## Worked problem: fragility of two undercooled memory alloys

### Statement

Two model phase-change memory layers, A and B, are held as undercooled liquids. Each liquid is assumed to stay free of crystals and in metastable equilibrium at every temperature used below. Its structural relaxation time $\tau$ is assumed to follow the Vogel–Fulcher–Tammann (VFT) law

$$
\tau(T)=\tau_0\exp\!\left[\frac{D\,T_0}{T-T_0}\right],\qquad T>T_0>0,\quad D>0 ,
$$

with a time $\tau_0$, a temperature $T_0$ and a pure number $D$, the strength parameter. The glass transition temperature $T_g$ is defined by the convention $\tau(T_g)=\tau_g$ with $\tau_g=$ 100 s. The steepness index, or fragility, is

$$
m=\left.\frac{d\log_{10}\tau}{d(T_g/T)}\right|_{T=T_g},
$$

where the logarithm is taken of the number that $\tau$ has in a fixed unit of time. The choice of this unit adds a constant to the logarithm and drops out of $m$.

The data are as follows.

- Both layers have the assumed values $T_g=$ 400 K and $\tau_0=$ 10⁻¹⁴ s.
- Layer A has the assumed strength parameter $D=$ 8.
- Layer B has an unknown $D$. A reading at $T_1=$ 420 K gives $\tau(T_1)=\tau_1=$ 2 s, with a relative uncertainty of 10 percent.

Find:

1. the formula for $m$ in terms of $D$ and $m_{\min}=\log_{10}(\tau_g/\tau_0)$, and the values of $T_0$ and $m$ for layer A;
2. the Williams–Landel–Ferry (WLF) form of the same law, its constants for layer A, and the relaxation time of layer A at $T_1$;
3. the apparent activation energy of layer A at $T_g$, and the relaxation time at $T_1$ that an Arrhenius extrapolation with this energy would give;
4. $T_0$, $D$ and $m$ for layer B, with the uncertainty of $m$ that follows from the reading;
5. the temperature at which each layer relaxes in $\tau_t=$ 10 ns.

### Solution

#### 1. Fragility from the strength parameter

The decimal logarithm of the VFT law is

$$
\log_{10}\frac{\tau(T)}{\tau_0}=\frac{D\,T_0}{(T-T_0)\ln 10}.
$$

At $T=T_g$ the left side is $m_{\min}$ by definition, so that

$$
m_{\min}=\frac{D\,T_0}{(T_g-T_0)\ln 10}
\quad\Longrightarrow\quad
\frac{T_0}{T_g-T_0}=\frac{m_{\min}\ln 10}{D}. \tag{1}
$$

Solving for $T_0$ gives

$$
T_0=\frac{T_g}{1+D/(m_{\min}\ln 10)}. \tag{2}
$$

For the slope, introduce the reduced inverse temperature $y=T_g/T$. With $T=T_g/y$ the law reads

$$
\log_{10}\frac{\tau}{\tau_0}=\frac{D\,T_0}{\ln 10}\,\frac{y}{T_g-T_0y}.
$$

The quotient rule gives

$$
\frac{d}{dy}\,\frac{y}{T_g-T_0y}
=\frac{(T_g-T_0y)+T_0y}{(T_g-T_0y)^2}
=\frac{T_g}{(T_g-T_0y)^2}.
$$

At $T=T_g$, where $y=1$, the fragility is therefore

$$
m=\frac{D\,T_0}{\ln 10}\,\frac{T_g}{(T_g-T_0)^2}
=m_{\min}\,\frac{T_g}{T_g-T_0}
=m_{\min}\left(1+\frac{T_0}{T_g-T_0}\right). \tag{3}
$$

Inserting equation (1) removes both temperatures:

$$
\boxed{\,m=m_{\min}+\frac{m_{\min}^2\ln 10}{D}\,} \tag{4}
$$

The second term is positive, so $m>m_{\min}$ for every finite $D$. The name $m_{\min}$ is explained by the limit $D\to\infty$ at fixed $T_g$ and $m_{\min}$. Equation (2) then gives $T_0\to0$, while equation (1) gives $D\,T_0=m_{\min}(T_g-T_0)\ln10\to m_{\min}T_g\ln 10$. The VFT law becomes the Arrhenius law $\tau=\tau_0\exp(m_{\min}\ln 10\;T_g/T)$, whose steepness index is $m_{\min}$.

**Numbers for layer A.** The ratio of the two times is a pure number, and

$m_{\min}=\log_{10}$(100 s / 10⁻¹⁴ s) = 16.

The coefficient of $1/D$ in equation (4) is $m_{\min}^2\ln 10=$ 589. With $D=$ 8,

$m=$ 16 + 589/8 = 89.7.

Equation (2) gives

$T_0=$ 400 K / (1 + 0.2171) = 328.6 K.

The relaxation time of this model diverges at $T_0$, which lies 71.4 K below $T_g$.

#### 2. The WLF form

Subtract the value of the logarithm at $T_g$ from its value at $T$:

$$
\log_{10}\frac{\tau(T)}{\tau_g}
=\frac{D\,T_0}{\ln 10}\left[\frac{1}{T-T_0}-\frac{1}{T_g-T_0}\right]
=-\frac{D\,T_0}{(T_g-T_0)\ln 10}\;\frac{T-T_g}{T-T_0}.
$$

The first factor is $m_{\min}$ by equation (1). In the second factor write $T-T_0=(T_g-T_0)+(T-T_g)$. The result is the WLF form

$$
\boxed{\,\log_{10}\frac{\tau(T)}{\tau_g}=-\frac{C_1(T-T_g)}{C_2+(T-T_g)},\qquad
C_1=m_{\min},\quad C_2=T_g-T_0\,} \tag{5}
$$

Here $C_1$ is a pure number and $C_2$ is a temperature difference. No approximation entered, so the VFT and WLF forms are the same function of temperature for $T>T_0$. In terms of the WLF constants, equation (3) reads

$$
m=\frac{C_1T_g}{C_2}. \tag{6}
$$

The constants belong to the reference temperature. If $T_g$ is replaced by another reference temperature $T_r>T_0$, the same subtraction gives

$$
C_1(T_r)=\log_{10}\frac{\tau(T_r)}{\tau_0}=\frac{C_1C_2}{C_2+T_r-T_g},
\qquad
C_2(T_r)=T_r-T_0=C_2+T_r-T_g .
$$

The product $C_1(T_r)\,C_2(T_r)=D\,T_0/\ln 10$ does not depend on the reference temperature. The identification $C_1=m_{\min}$ holds for the reference $T_r=T_g$.

**Numbers for layer A.** With reference $T_g$,

$C_1=$ 16 and $C_2=$ 400 K − 328.6 K = 71.4 K.

Equation (6) returns the fragility found in part 1:

$m=$ 16 × 400 K / 71.36 K = 89.7.

At $T_1$ the temperature difference is $T_1-T_g=$ 20 K, and equation (5) gives

$\log_{10}[\tau(T_1)/\tau_g]=$ −16 × 20 K / (71.4 K + 20 K) = −3.503.

The relaxation time of layer A at $T_1$ is therefore $\tau(T_1)=$ 31.4 ms.

With $T_1$ as reference temperature, the constants of the same layer are $C_1(T_1)=$ 12.5 and $C_2(T_1)=$ 91.4 K.

#### 3. Apparent activation energy and Arrhenius extrapolation

Define the apparent activation energy per particle by

$$
E(T)=k_B\,\frac{d\ln\tau}{d(1/T)} .
$$

This definition returns the constant barrier when $\tau$ obeys an Arrhenius law. For the VFT law, put $u=1/T$, so that $D\,T_0/(T-T_0)=D\,T_0u/(1-T_0u)$. Differentiation with respect to $u$ gives

$$
E(T)=\frac{k_BD\,T_0}{(1-T_0/T)^2}=k_BD\,T_0\left(\frac{T}{T-T_0}\right)^2 .
$$

The energy falls with rising temperature and tends to $k_BD\,T_0$ for $T\to\infty$. At $T_g$ it is tied to the fragility. Since $1/T=y/T_g$, a derivative with respect to $1/T$ is $T_g$ times a derivative with respect to $y$, and

$$
E(T_g)=m\,k_BT_g\ln 10 . \tag{7}
$$

**Numbers for layer A.** The thermal energy at $T_g$ is $k_BT_g=$ 34.5 meV, so

$E(T_g)=$ 89.7 × 34.5 meV × ln 10 = 7.12 eV.

The high-temperature limit of the same model is $k_BD\,T_0=$ 0.227 eV. The ratio of the two energies is $(T_g/C_2)^2=$ 31.4. The energy at $T_g$ is thus a local slope of the model and cannot serve as one barrier for all temperatures.

An Arrhenius extrapolation from $T_g$ with the fixed energy $E(T_g)$ follows the tangent to $\log_{10}\tau$ as a function of $y$:

$$
\log_{10}\frac{\tau_{\rm tan}(T)}{\tau_g}=-m\left(1-\frac{T_g}{T}\right).
$$

The second derivative of the VFT law,

$$
\frac{d^2\log_{10}\tau}{dy^2}=\frac{2D\,T_0^2\,T_g}{(T_g-T_0y)^3\ln 10},
$$

is positive for $T>T_0$. The curve is convex and lies above its tangent at every $T\neq T_g$ in this range. The extrapolation therefore gives too short a relaxation time.

At $T_1$ the tangent gives

$\log_{10}(\tau_{\rm tan}/\tau_g)=$ −89.7 × (1 − 400 K/420 K) = −4.271,

hence $\tau_{\rm tan}(T_1)=$ 5.36 ms. The VFT value from part 2 is longer by a factor of 5.86.

#### 4. Layer B from one reading

The two layers share $T_g$, $\tau_g$ and $\tau_0$, so $C_1=m_{\min}$ is known for layer B as well. The reading fixes $C_2$. Let

$$
a=\log_{10}\frac{\tau_g}{\tau_1}
$$

be the number of decades by which $\tau$ drops between $T_g$ and $T_1$. Equation (5) at $T_1$ becomes

$$
a\,\bigl[C_2+(T_1-T_g)\bigr]=C_1(T_1-T_g)
\quad\Longrightarrow\quad
C_2=(T_1-T_g)\left(\frac{C_1}{a}-1\right). \tag{8}
$$

The solution must satisfy $0<C_2<T_g$, because $T_0$ lies between zero and $T_g$. The lower bound requires $a<C_1$. The upper bound requires $C_1/a<T_1/(T_1-T_g)$, that is

$$
a>m_{\min}\left(1-\frac{T_g}{T_1}\right).
$$

The right side is the drop of the Arrhenius law with the same $\tau_0$, $\tau_g$ and $T_g$. A VFT liquid with $T_0>0$ must drop by more than this.

**Numbers for layer B.** The reading gives

$a=\log_{10}$(100 s / 2 s) = 1.699.

The Arrhenius drop is 0.762, so the reading is compatible with the VFT law. Equation (8) yields

$C_2=$ 20 K × (16/1.699 − 1) = 168.3 K,

$T_0=T_g-C_2=$ 400 K − 168.3 K = 231.7 K.

The strength parameter follows from equation (1), solved for $D$:

$D=m_{\min}\ln 10\;C_2/T_0=$ 36.84 × 168.3 K / 231.7 K = 26.8.

The fragility follows from equation (6):

$m=$ 16 × 400 K / 168.3 K = 38.0.

Equation (4) with the value of $D$ just found gives 38.0, in agreement. Layer B has the larger $D$ and the smaller $m$; it is the less fragile of the two.

**Uncertainty.** Combining equations (6) and (8) gives $m$ as a function of $a$:

$$
m=\frac{C_1T_g}{T_1-T_g}\,\frac{a}{C_1-a},
\qquad
\frac{a}{m}\frac{dm}{da}=\frac{C_1}{C_1-a}.
$$

A small relative change $\delta\tau_1/\tau_1$ changes $a$ by $-(\delta\tau_1/\tau_1)/\ln 10$. With all other data held fixed, the magnitude of the change in $m$ is, to first order,

$$
\delta m=m\,\frac{C_1}{C_1-a}\,\frac{1}{a\ln 10}\,\frac{\delta\tau_1}{\tau_1}.
$$

The stated uncertainty of 10 percent gives $\delta m=$ 1.1. A longer $\tau_1$ means a smaller $a$ and hence a smaller $m$.

#### 5. Temperature for a prescribed relaxation time

Let $b=\log_{10}(\tau_g/\tau_t)$. Equation (5) with $\tau=\tau_t$ reads $b\,[C_2+(T-T_g)]=C_1(T-T_g)$. For $\tau_0<\tau_t<\tau_g$, which means $0<b<C_1$, the solution is

$$
T_t=T_g+C_2\,\frac{b}{C_1-b}. \tag{9}
$$

Here $b=\log_{10}$(100 s / 10 ns) = 10, where both times are expressed in the same unit before the ratio is taken. The factor $b/(C_1-b)=$ 1.667 is common to both layers. Therefore

- layer A: $T_t=$ 400 K + 71.4 K × 1.667 = 519 K;
- layer B: $T_t=$ 400 K + 168.3 K × 1.667 = 681 K.

At equal $T_g$ and $C_1$, equation (9) makes the excess $T_t-T_g$ proportional to $C_2$, and equation (6) makes $C_2$ inversely proportional to $m$. The excess temperatures of layers A and B thus have the ratio $m_B/m_A=$ 0.424. The more fragile layer reaches the prescribed time closer to $T_g$.

Equation (9) locates the point where the relaxation time of each layer equals $\tau_t$, and the plot shows these points as crossings with the horizontal line, at $T_g/T=$ 0.771 for layer A and 0.588 for layer B. The curves give $\tau$ against $T_g/T$ for both layers and for the Arrhenius limit $D\to\infty$, all with $T_g=$ 400 K, $\tau_0=$ 10⁻¹⁴ s and $\tau_g=$ 100 s. They share both end points, and the more fragile layer A bends furthest below the straight Arrhenius line and arrives at $T_g$ with the steepest slope.

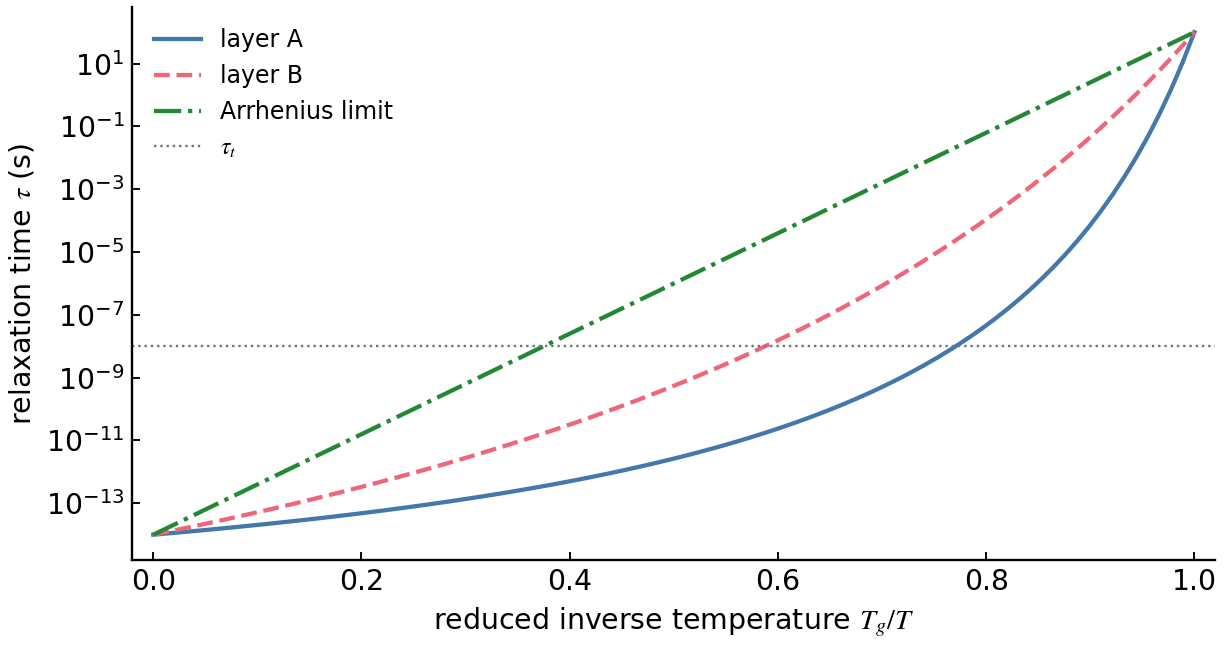

### Results

| Quantity | Layer A | Layer B |
|---|---|---|
| $D$ | 8 | 26.8 |
| $T_0$ (K) | 329 | 232 |
| $C_2$ for reference $T_g$ (K) | 71.4 | 168 |
| $m$ | 89.7 | 38.0 |
| $\tau(T_1)$ (s) | 0.0314 | 2 |
| $T_t$ (K) | 519 | 681 |

These values belong to the two model layers with the assumed $T_g$ and $\tau_0$, the assumed $D$ of layer A and the stated reading of layer B.